\section*{Larkin length and collective pinning threshold}

I describe a $D$-dimensional elastic manifold by one displacement field $u(x)$ with the energy
\begin{equation}
E=\int d^Dx\,\Big\{\frac c2(\nabla u)^2+V(x,u)-fu\Big\}.
\label{eq:energy}
\end{equation}
Here $c>0$ is the stiffness and $f$ is a uniform driving force density. I work at zero temperature and with small slopes. The random force $F=-\partial_uV$ is frozen and Gaussian with zero mean. With an overline for the disorder average, its correlator is
\begin{equation}
\overline{F(x,u)F(x',u')}=\Delta\,\rho\Big(\frac{u-u'}{r_f}\Big)\,\delta^D(x-x').
\label{eq:corr}
\end{equation}
The function $\rho$ is smooth, even and decaying. The conventions $\rho(0)=1$ and $\rho''(0)=-1$ fix the strength $\Delta$ and the pinning range $r_f$. Static configurations obey
\begin{equation}
c\nabla^2u+F(x,u)+f=0.
\label{eq:static}
\end{equation}

\subsection*{Problem 1. Response to the random force}

Find when the dependence of $F$ on $u$ can be dropped. Then solve \eqref{eq:static} in a periodic box of side $L$, with the mean displacement held at zero.

\paragraph{Solution.}
By \eqref{eq:corr}, the difference $F(x,u)-F(x,0)$ at fixed $u$ is white noise in $x$ of strength
\begin{equation}
2\Delta\{1-\rho(u/r_f)\}=\Delta\,\frac{u^2}{r_f^2}+O(u^4).
\end{equation}
This is small compared with $\Delta$ for $|u|\ll r_f$. Under that premise I replace $F(x,u)$ by $F(x,0)$ and call the result the linear model.

I write $u(x)=L^{-D}\sum_q u_qe^{iq\cdot x}$, with $q=2\pi n/L$ and $n$ an integer vector, and expand $F$ in the same way. The $q=0$ equation requires $f$ to cancel the spatial mean of $F$, and I set $u_0=0$. The other modes give
\begin{equation}
u_q=\frac{F_q}{cq^2},\qquad
\overline{F_qF_{q'}^*}=\Delta L^D\delta_{qq'},\qquad
\overline{|u_q|^2}=\frac{\Delta L^D}{c^2q^4}.
\label{eq:modes}
\end{equation}

\subsection*{Problem 2. Mean square displacement}

Find how $w^2=\overline{u^2}$ depends on $L$ in the linear model.

\paragraph{Solution.}
Different modes are uncorrelated, so $w^2=L^{-2D}\sum_{q\ne0}\overline{|u_q|^2}$. Inserting \eqref{eq:modes}, I get
\begin{equation}
w^2=a_D\,\frac{\Delta L^{4-D}}{c^2},\qquad
a_D=\frac1{(2\pi)^4}\sum_{n\ne0}\frac1{|n|^4}.
\label{eq:width}
\end{equation}
The sum converges together with $\int_1^\infty n^{D-5}\,dn$, that is, for $D<4$. For a line, $a_1=2\zeta(4)/(2\pi)^4=1/720$.

For $D\ge4$ I impose a cutoff $|q|<\Lambda$ and obtain the leading behaviour at large $L$ from an integral. With $S_D$ the area of the unit sphere in $D$ dimensions,
\begin{equation}
w^2\simeq\frac{\Delta}{c^2}\frac{S_D}{(2\pi)^D}\int_{2\pi/L}^{\Lambda}q^{D-5}\,dq .
\label{eq:high}
\end{equation}
At $D=4$ this equals $\Delta\ln(\Lambda L/2\pi)/(8\pi^2c^2)$. For $D>4$ it tends to a finite limit proportional to $\Delta\Lambda^{D-4}/c^2$.

\subsection*{Problem 3. The line in real space}

For $D=1$, recover $a_1$ without Fourier sums. Find also the mean square slope and the relative displacement of two points.

\paragraph{Solution.}
I need the periodic Green function of zero mean that satisfies $-cG''=\delta(x)-1/L$. On $0\le x\le L$ it is
\begin{equation}
G(x)=\frac1c\Big(\frac{x^2}{2L}-\frac x2+\frac L{12}\Big),
\end{equation}
whose slope jumps by $-1/c$ at the origin. Then $u(x)=\int_0^L G(z-x)F(z,0)\,dz$, and the delta correlation gives
\begin{equation}
w^2=\Delta\int_0^LG^2\,dz=\frac{\Delta L^3}{720\,c^2},\qquad
\overline{u'^2}=\Delta\int_0^LG'^2\,dz=\frac{\Delta L}{12\,c^2}.
\label{eq:line}
\end{equation}
The first result agrees with \eqref{eq:width}.

As a function of $z$, the difference $G(z-x)-G(z)$ is a triangular wave with extreme values $\pm x(L-x)/(2cL)$. Its mean square is one third of the squared amplitude, so
\begin{equation}
\overline{\{u(x)-u(0)\}^2}=\frac{\Delta\,x^2(L-x)^2}{12\,c^2L}.
\end{equation}
At fixed $x$ this grows in proportion to $L$ for large $L$. I must therefore read the length in the law $w^2\propto L^3$ as the size of the piece that relaxes, and not as a separation inside a much longer line.

\subsection*{Problem 4. Larkin length and loss of order}

Find the size at which the linear model breaks its own premise, and decide whether weak disorder preserves translational order.

\paragraph{Solution.}
For $D<4$ I define the Larkin length
\begin{equation}
L_c=\Big(\frac{c^2r_f^2}{\Delta}\Big)^{1/(4-D)},
\label{eq:larkin}
\end{equation}
which turns \eqref{eq:width} into
\begin{equation}
\frac{w^2}{r_f^2}=a_D\Big(\frac L{L_c}\Big)^{4-D}.
\label{eq:scaled}
\end{equation}
In the periodic box $w$ reaches $r_f$ at $L_*=a_D^{-1/(4-D)}L_c$. The two lengths differ by a pure number, which for $D=1$ is 8.96.

I call the manifold translationally ordered if its displacements stay small compared with $r_f$ at all sizes. Suppose that it is ordered. The linear model then applies at every $L$, and \eqref{eq:scaled} gives $w>r_f$ for $L>L_*$, a contradiction. Since $L_*$ is finite for every $\Delta>0$, translational order is unstable for $D<4$, however weak the disorder.

The logarithm in \eqref{eq:high} produces the same contradiction at $D=4$. For $D>4$, sufficiently weak disorder keeps $w\ll r_f$ at all sizes, and no contradiction arises. The growth law \eqref{eq:scaled} itself rests on $w\ll r_f$, so I have derived it for sizes $L\ll L_*$.

\subsection*{Problem 5. Collective pinning threshold}

For $D<4$, find how the largest force density $f_c$ at which an infinite manifold has a stable static configuration depends on $c$, $\Delta$ and $r_f$.

\paragraph{Solution.}
I begin with an estimate for a block of side $L$. By \eqref{eq:corr}, the random force averaged over a rigid block has variance $\Delta/L^D$. Bending the block by $r_f$ calls up an elastic force density of order $cr_f/L^2$. The two force scales and their ratio are
\begin{equation}
f_{\rm pin}=\sqrt{\frac{\Delta}{L^D}},\qquad
f_{\rm el}=\frac{cr_f}{L^2},\qquad
\frac{f_{\rm pin}}{f_{\rm el}}=\Big(\frac L{L_c}\Big)^{(4-D)/2}.
\end{equation}
On scales below $L_c$ elasticity dominates, so the parts of a block cannot move separately to positions where the disorder opposes the drive. Larger blocks can do so, but their $f_{\rm pin}$ falls as $L^{-D/2}$. The strongest resistance in this estimate therefore comes from $L=L_c$, where both scales equal
\begin{equation}
f_0=\frac{cr_f}{L_c^2}=\sqrt{\frac{\Delta}{L_c^D}}
=\Big(\frac{\Delta^2}{c^Dr_f^D}\Big)^{1/(4-D)}.
\label{eq:fzero}
\end{equation}

To obtain the same dependence without linearising, I return to \eqref{eq:static} and substitute $x=L_cX$, $u=r_fU$ and $F=f_0\phi$. The first two forms of $f_0$ in \eqref{eq:fzero} give
\begin{equation}
\nabla_X^2U+\phi(X,U)+\frac f{f_0}=0,\qquad
\overline{\phi(X,U)\phi(X',U')}=\rho(U-U')\,\delta^D(X-X').
\end{equation}
A Gaussian field of zero mean is fixed by its correlator, so $c$, $\Delta$ and $r_f$ now enter through $f/f_0$ alone. I take as a premise that the threshold is finite, nonzero, the same for almost all samples and independent of any short-distance cutoff. It follows that
\begin{equation}
f_c=\kappa\,\frac{cr_f}{L_c^2},
\label{eq:threshold}
\end{equation}
where the pure number $\kappa$ depends on $D$ and on the shape of $\rho$. The rescaling leaves $\kappa$ undetermined, and the block estimate amounts to setting $\kappa=1$.

The same substitution extracts from \eqref{eq:energy} the energy scale $E_c=cr_f^2L_c^{D-2}$. For a periodic line of length $L_c$ without disorder, equipartition over the modes $q\ne0$ gives the thermal mean square displacement $k_BTL_c/(12c)=r_f^2k_BT/(12E_c)$. For $D=1$ I therefore take my zero-temperature premise to mean $k_BT\ll E_c$.

\subsection*{Problem 6. A domain wall as an elastic line}

I model the Co layer of a Pt/Co/Pt film as a magnetic sheet of thickness $d$ with a perpendicular easy axis. Its magnetisation, of magnitude $M_s$, is uniform across the thickness and turns in a fixed plane, at an angle $\theta(x,y)$ to the film normal. In a perpendicular field $H$, I take the energy per film area to be
\begin{equation}
d\,\big\{A(\nabla\theta)^2+(K+k)\sin^2\theta-\mu_0M_sH\cos\theta\big\},
\end{equation}
with exchange stiffness $A$ and effective anisotropy $K>0$. The random part $k(x,y)$ is Gaussian with zero mean and
\begin{equation}
\overline{k(x,y)k(x',y')}=(\epsilon Kb)^2\,\delta(x-x')\,\delta(y-y').
\end{equation}
This represents independent cells of side $b$, smaller than the wall width, whose anisotropy has relative standard deviation $\epsilon$. Find $c$, $f$, $\Delta$ and $r_f$ for a wall along $x$, keeping the energy to first order in $k$ and $H$.

\paragraph{Solution.}
To this order I can use the profile of the clean wall. It obeys $A\,\partial_y^2\theta=K\sin\theta\cos\theta$, and the solution running from $0$ to $\pi$ is
\begin{equation}
\theta=2\arctan e^s,\qquad s=\frac{y-u}{\lambda},\qquad \lambda=\sqrt{A/K}.
\end{equation}
Since $d\theta/ds=\sin\theta=\operatorname{sech}s$, exchange and anisotropy each contribute $2\lambda K$ to the energy per wall area. A slope lengthens the wall by the factor $\sqrt{1+u'^2}\simeq1+u'^2/2$. Advancing the wall changes $\cos\theta$ from $-1$ to $1$ in the swept area. Hence the wall is a manifold with $D=1$ and
\begin{equation}
c=4\lambda Kd,\qquad f=2\mu_0M_sHd.
\label{eq:wall}
\end{equation}

With $p(s)=\operatorname{sech}^2s$, the random potential is $V=d\int k\,p\,dy$. Differentiating with respect to $u$ and averaging, I find
\begin{equation}
\Delta\,\rho(u/r_f)=\frac{(\epsilon Kbd)^2}{\lambda}\int_{-\infty}^{\infty}p'(s)\,p'(s-u/\lambda)\,ds .
\end{equation}
Its value at $u=0$ involves $\int p'^2ds$. After an integration by parts, its second derivative there involves $-\lambda^{-2}\int p''^2ds$. The substitution $\tau=\tanh s$ gives
\begin{equation}
\int p'^2ds=\int_{-1}^14\tau^2(1-\tau^2)\,d\tau=\frac{16}{15},\qquad
\int p''^2ds=\int_{-1}^1(1-\tau^2)(6\tau^2-2)^2\,d\tau=\frac{64}{21}.
\end{equation}
The conventions $\rho(0)=1$ and $\rho''(0)=-1$ then yield
\begin{equation}
\Delta=\frac{16}{15}\frac{(\epsilon Kbd)^2}{\lambda},\qquad
r_f=\sqrt{\frac7{20}}\;\lambda .
\label{eq:disorder}
\end{equation}

\subsection*{Problem 7. Larkin length and depinning field of the wall}

Evaluate $L_c$ and the threshold field $H_c$ for these assumed parameters of the model film: $d=$~0.5~nm, $A=$~20~pJ/m, $K=$~200~kJ/m$^3$, $M_s=$~1000~kA/m, $b=$~2~nm and $\epsilon=$~0.2.

\paragraph{Solution.}
Inserting \eqref{eq:wall} and \eqref{eq:disorder} into \eqref{eq:larkin} and \eqref{eq:threshold} at $D=1$, I obtain
\begin{equation}
L_c=\lambda\Big(\frac{21\lambda^2}{4\epsilon^2b^2}\Big)^{1/3},\qquad
\mu_0H_c=2\kappa\,\frac{K}{M_s}\sqrt{\frac7{20}}\,\Big(\frac{4\epsilon^2b^2}{21\lambda^2}\Big)^{2/3}.
\end{equation}
The thickness cancels when the other parameters are held fixed. Doubling $\epsilon b$ divides $L_c$ by $2^{2/3}$ and multiplies $H_c$ by $2^{4/3}$.

The assumed parameters give a wall width $\lambda=$~10~nm, which exceeds $b$ as required. The line has $c=$~4~pN, $r_f=$~5.92~nm and $\Delta=$~0.171~pN$^2$/$\mu$m. Its Larkin length is $L_c=$~149~nm, more than ten wall widths. In the linear model a periodic segment reaches $w=r_f$ at $L_*=$~1.33~$\mu$m. By \eqref{eq:line} its root mean square slope at that size is 0.034, consistent with the premise of small slopes.

The energy scale is $E_c=$~5.88~meV, so the zero-temperature premise means $T\ll$~68~K. The force scale is $f_0=$~1.07~pN/$\mu$m. The model wall therefore depins at $\mu_0H_c=\kappa\times$~1.07~mT, with $\kappa=1$ in the block estimate.

Which length of wall resists the drive most strongly? The plot shows the two force scales of the block estimate against the segment length $L$ for the model film with $\epsilon=$~0.2: elasticity dominates in short segments and $f_{\rm pin}$ falls as $L^{-1/2}$ in long ones, so the resistance is greatest at the crossing, where $L=L_c=$~149~nm and both scales equal $f_0=$~1.07~pN/$\mu$m. Doubling $\epsilon$ with the other parameters fixed raises $f_{\rm pin}$ and leaves $f_{\rm el}$ unchanged, which moves the crossing to a shorter length and a larger force.

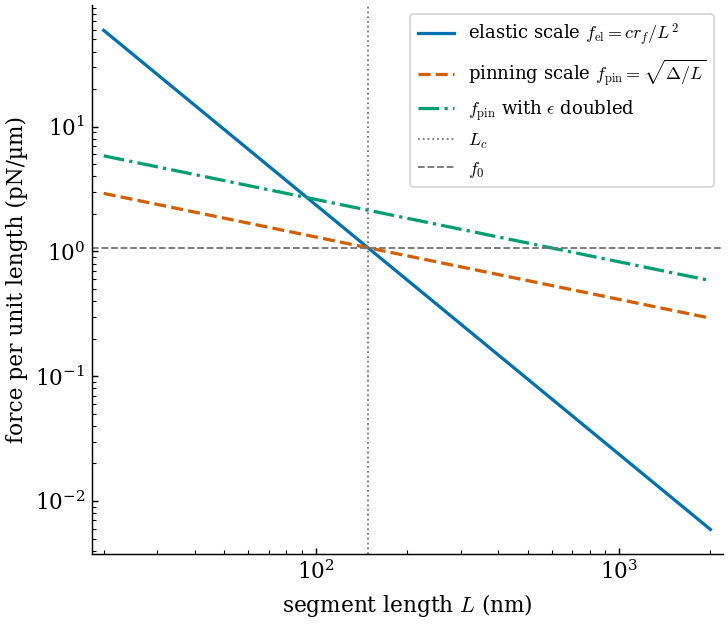

